# How removing SiO turns a dioxide on silicon into a silicide

**Student.** Put a dioxide $\mathrm{MO_2}$, with M = Zr for instance, on silicon at 1150 K. If the standard free energy of silicide formation is positive, the oxide is stable. Why should a pump have any say in that?

**Lecturer.** Because one product is a gas, and the standard free energy refers to that gas at the standard pressure. The reaction is

$$\mathrm{MO_2 + 4\,Si \rightleftharpoons MSi_2 + 2\,SiO(g)} .$$

Let $\Delta G^0$ be its standard free energy per mole of reaction as written, and let $p_0$ = 10⁵ Pa. The solids are pure, their free energies do not depend on pressure, and SiO is an ideal gas with partial pressure $p$. Then

$$\Delta G = \Delta G^0 + 2RT\ln\frac{p}{p_0},$$

and silicide formation is downhill when

$$p < p_{\rm th} = p_0\,e^{-\Delta G^0/(2RT)} .$$

**Student.** I would have written $RT$ in that exponent. Where does the 2 come from?

**Lecturer.** From the two SiO molecules. Their pressure enters the equilibrium constant squared, so you take a square root to get $p$. If you halve the whole equation, so that it releases one SiO, its free energy is $\Delta G^0/2$ and the exponent is that half divided by $RT$. The threshold is the same.

**Student.** Give me a number.

**Lecturer.** For a model dioxide I assume $\Delta G^0$ = 340 kJ/mol at this temperature. The threshold is then 0.00190 Pa. Let the pump hold SiO at 10⁻⁷ Pa at the surface. The reaction free energy becomes −188 kJ/mol: the sign has changed, although $\Delta G^0$ has not. These values belong to the model.

## One formula unit, two states

**Student.** That is bookkeeping with logarithms. Show me something I can count.

**Lecturer.** Take one formula unit of dioxide, with silicon in excess. It has two states:

- O: the unit is $\mathrm{MO_2}$.
- S: the unit is $\mathrm{MSi_2}$, and two SiO molecules have gone into the gas.

Write $g_s = g(\mathrm{MSi_2}) - g(\mathrm{MO_2}) - 4g(\mathrm{Si})$ for the change in the solids, per formula unit. The pumped gas is a reservoir with chemical potential $\mu = \mu_0 + k_BT\ln(p/p_0)$. Passing from O to S costs $g_s + 2\mu$, and $g_s + 2\mu_0 = \Delta G^0/N_A$. The equilibrium odds of S against O are therefore

$$r = e^{-(g_s+2\mu)/k_BT} = \left(\frac{p_{\rm th}}{p}\right)^2 .$$

The odds are even at $p = p_{\rm th}$. At the pumped pressure they are 3.61 × 10⁸ to 1 in favour of silicide.

**Student.** But your unit has no threshold. Slightly above $p_{\rm th}$ it is still silicide almost half the time. The general statement has a sharp edge.

**Lecturer.** Then stack $N$ units and let them convert in order, starting at the silicon. If $n$ units have converted, there is one arrangement, with silicide below and oxide above. I give the boundary between them no energy of its own. State $n$ has weight $r^n$, and the sum is geometric:

$$Z = \sum_{n=0}^{N} r^n = \frac{r^{N+1}-1}{r-1}.$$

Since $\langle n\rangle = r\,d\ln Z/dr$, the converted fraction is

$$\frac{\langle n\rangle}{N} = \frac1N\left[\frac{(N+1)\,r^{N+1}}{r^{N+1}-1} - \frac{r}{r-1}\right].$$

At $r=1$ all positions of the boundary have equal weight, and the fraction is 1/2 for every $N$. Away from that point the stack takes sides:

| $p/p_{\rm th}$ | $N=1$ | $N=$ 10 | $N=$ 100 |
|---|---|---|---|
| 0.9 | 0.552 | 0.694 | 0.957 |
| 1 | 1/2 | 1/2 | 1/2 |
| 1.1 | 0.452 | 0.322 | 0.0476 |

For $r<1$ the mean number converted tends to $r/(1-r)$, which is finite, so the fraction goes to 0 as $N\to\infty$. For $r>1$ the number left unconverted tends to $1/(r-1)$, so the fraction goes to 1. That is the sharp edge, at the same pressure as in the general statement.

How does the turn from silicide to oxide sharpen as the stack grows? The plot shows the converted fraction of the ordered stack against $p/p_{\rm th}$, with $N$ held at 1, 10 and 100. All three curves pass through 1/2 at the threshold, and the taller the stack, the more steeply its curve falls there.

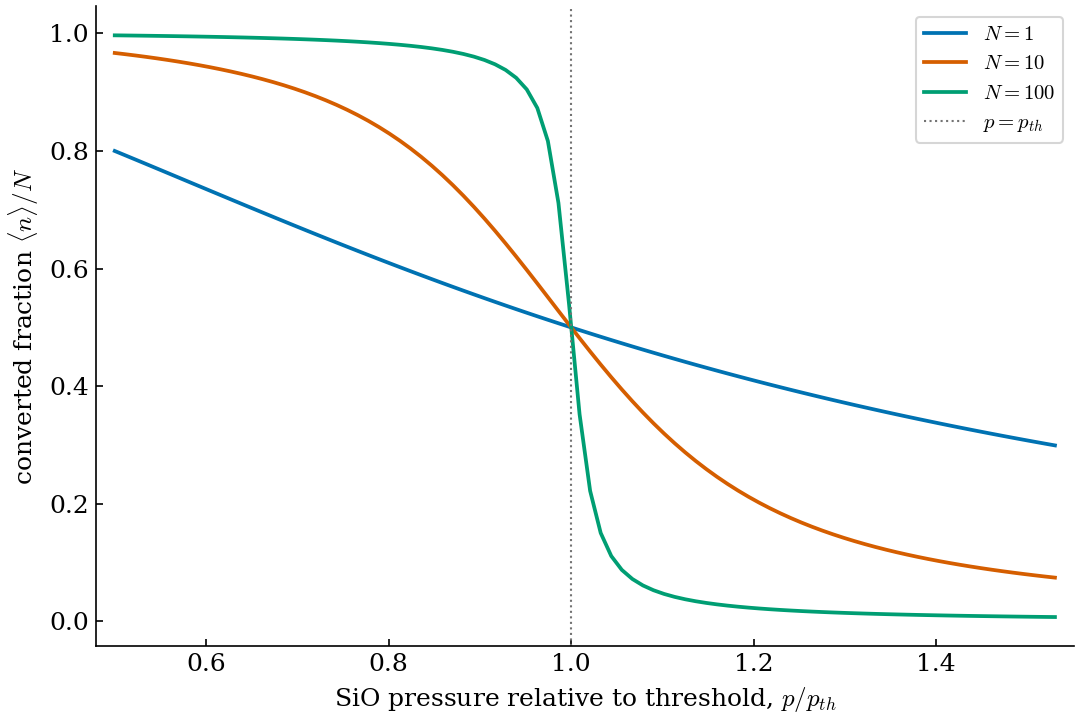

**Student.** Why must the units convert in order? Let each one decide for itself.

**Lecturer.** Then $n$ converted units can be placed in $\binom{N}{n}$ ways, and $Z=(1+r)^N$. The fraction is $r/(1+r)$ for every $N$, with no sharpening. You have built an ideal mixture of oxide and silicide units. The general statement assumed two pure phases, and the ordered stack is the model that carries that assumption.

## Now seal the box

**Student.** Fine. Close the valve. The reaction is the same, so what saves the oxide?

**Lecturer.** The released molecules stay. Go back to one unit, and seal it with an initially empty volume $V$, all at temperature $T$. State S now contains two indistinguishable molecules in $V$. The partition function of one molecule is $q = (p_0V/k_BT)\,e^{-\mu_0/k_BT}$, and that of two is $q^2/2$. The odds of S against O become

$$e^{-g_s/k_BT}\,\frac{q^2}{2} = \frac{\lambda^2}{2}, \qquad \lambda = \frac{p_{\rm th}V}{k_BT}.$$

Here $\lambda$ is the mean number of SiO molecules that $V$ would hold at the threshold pressure. For a cube of side 1000 nm it is 0.120, and the odds of silicide are 0.00715. The same unit, with the same $\Delta G^0$, prefers oxide when sealed and silicide when pumped.

**Student.** You chose a tiny box. In a large one $\lambda^2/2$ exceeds 1, and your closed system destroys the oxide.

**Lecturer.** It destroys that one unit, yes. "Closed" protects nothing until you compare the volume with the supply of oxide. Take the ordered stack again. With $n$ units converted there are $2n$ molecules in the gas, so the weight is

$$w_n = \frac{\lambda^{2n}}{(2n)!}.$$

With an unlimited supply of oxide, the sum over $n$ is $\cosh\lambda$. The mean number of molecules is $\lambda\,d\ln(\cosh\lambda)/d\lambda = \lambda\tanh\lambda$, and the mean pressure is

$$\langle p\rangle = \frac{k_BT}{V}\,\lambda\tanh\lambda = p_{\rm th}\tanh\lambda .$$

For large $\lambda$ this tends to $p_{\rm th}$. The sealed system releases SiO until it reaches the threshold by itself.

**Student.** And with a finite film?

**Lecturer.** Compare neighbouring weights:

$$\frac{w_n}{w_{n-1}} = \frac{\lambda^2}{2n(2n-1)} .$$

They grow until $2n$ reaches $\tfrac12+\sqrt{\lambda^2+\tfrac14}$, which for large $\lambda$ is $\lambda$ plus one half. So about $\lambda/2$ units are spent, provided the film has that many. If $\lambda > 2N$, the weights grow all the way to $n=N$, and full conversion is the most probable state. The dividing volume is

$$V^* = \frac{2Nk_BT}{p_{\rm th}} .$$

Assume a film of 10¹⁶ formula units in a sealed chamber of 1000 cm³. The share of the film spent in filling the chamber is 0.00598, and the rest stays oxide. The dividing volume for this film is 0.167 m³.

**Student.** So a pump is a very large volume.

**Lecturer.** In this respect, yes. It keeps $p$ below $p_{\rm th}$ however much SiO the film releases. Each further unit then lowers the free energy, and equilibrium lies at full conversion.

**Student.** Could I protect the film by letting in argon?

**Lecturer.** Not by shifting this equilibrium. In an ideal mixture, argon at fixed $T$ and $V$ multiplies the weights of all states by the same factor, which cancels. The pressure in the criterion is the partial pressure of SiO at the surface.

## The oxygen's other way out

**Student.** You have hidden a route. In the sealed box the oxygen could end up in solid $\mathrm{SiO_2}$, with no gas at all.

**Lecturer.** It could, so closed-system stability needs a second test. Consider

$$\mathrm{SiO_2 + Si \rightleftharpoons 2\,SiO(g)},$$

with standard free energy $\Delta G_b^0$ and equilibrium pressure $p_b = p_0\,e^{-\Delta G_b^0/(2RT)}$. Subtract it from our reaction:

$$\mathrm{MO_2 + 3\,Si \rightleftharpoons MSi_2 + SiO_2}, \qquad \Delta G_s^0 = \Delta G^0-\Delta G_b^0 .$$

This route between pure solids is uphill when $\Delta G_s^0>0$. Dividing the two pressures gives

$$\frac{p_{\rm th}}{p_b} = e^{-\Delta G_s^0/(2RT)},$$

so the same condition reads $p_{\rm th}<p_b$. For the model I assume $\Delta G_b^0$ = 310 kJ/mol. Then $\Delta G_s^0$ is 30 kJ/mol and $p_b$ is 0.00912 Pa, above the threshold.

**Student.** Does that spoil your sealed single unit?

**Lecturer.** It adds a third state, silicide plus a unit of $\mathrm{SiO_2}$, with weight $e^{-\Delta G_s^0/RT}$ = 0.0434 relative to O. In the small cube the probability of oxide is then

$$P_{\rm O} = \frac{1}{1+\lambda^2/2+e^{-\Delta G_s^0/RT}},$$

which equals 0.952. Oxide remains the preferred state. In a stack of pure phases, $n$ units taking the solid route have this weight to the power $n$, which vanishes as $n$ grows.

**Student.** What happens between the two pressures?

**Lecturer.** For $p_{\rm th}<p<p_b$, an $\mathrm{SiO_2}$ interface layer touching silicon can leave as SiO, while the dioxide has no drive towards silicide. Below $p_{\rm th}$ both reactions are downhill. In a sealed volume, an $\mathrm{SiO_2}$ layer with enough material to fill that volume holds SiO at $p_b$. That lies above the threshold and keeps the dioxide.

**Student.** Then let me restate it. The sign of $\Delta G^0$ does not decide. I compare the SiO pressure with $p_{\rm th}$. A sealed film survives if the solid route is uphill and the volume is well below $V^*$; a pumped film loses that protection once $p<p_{\rm th}$.

**Lecturer.** Yes, as a statement about equilibrium between those phases. The single unit gives the pressure at which the odds turn, the tall stack makes the turn sharp, and the sealed stack shows how retained SiO brings the reaction to a halt.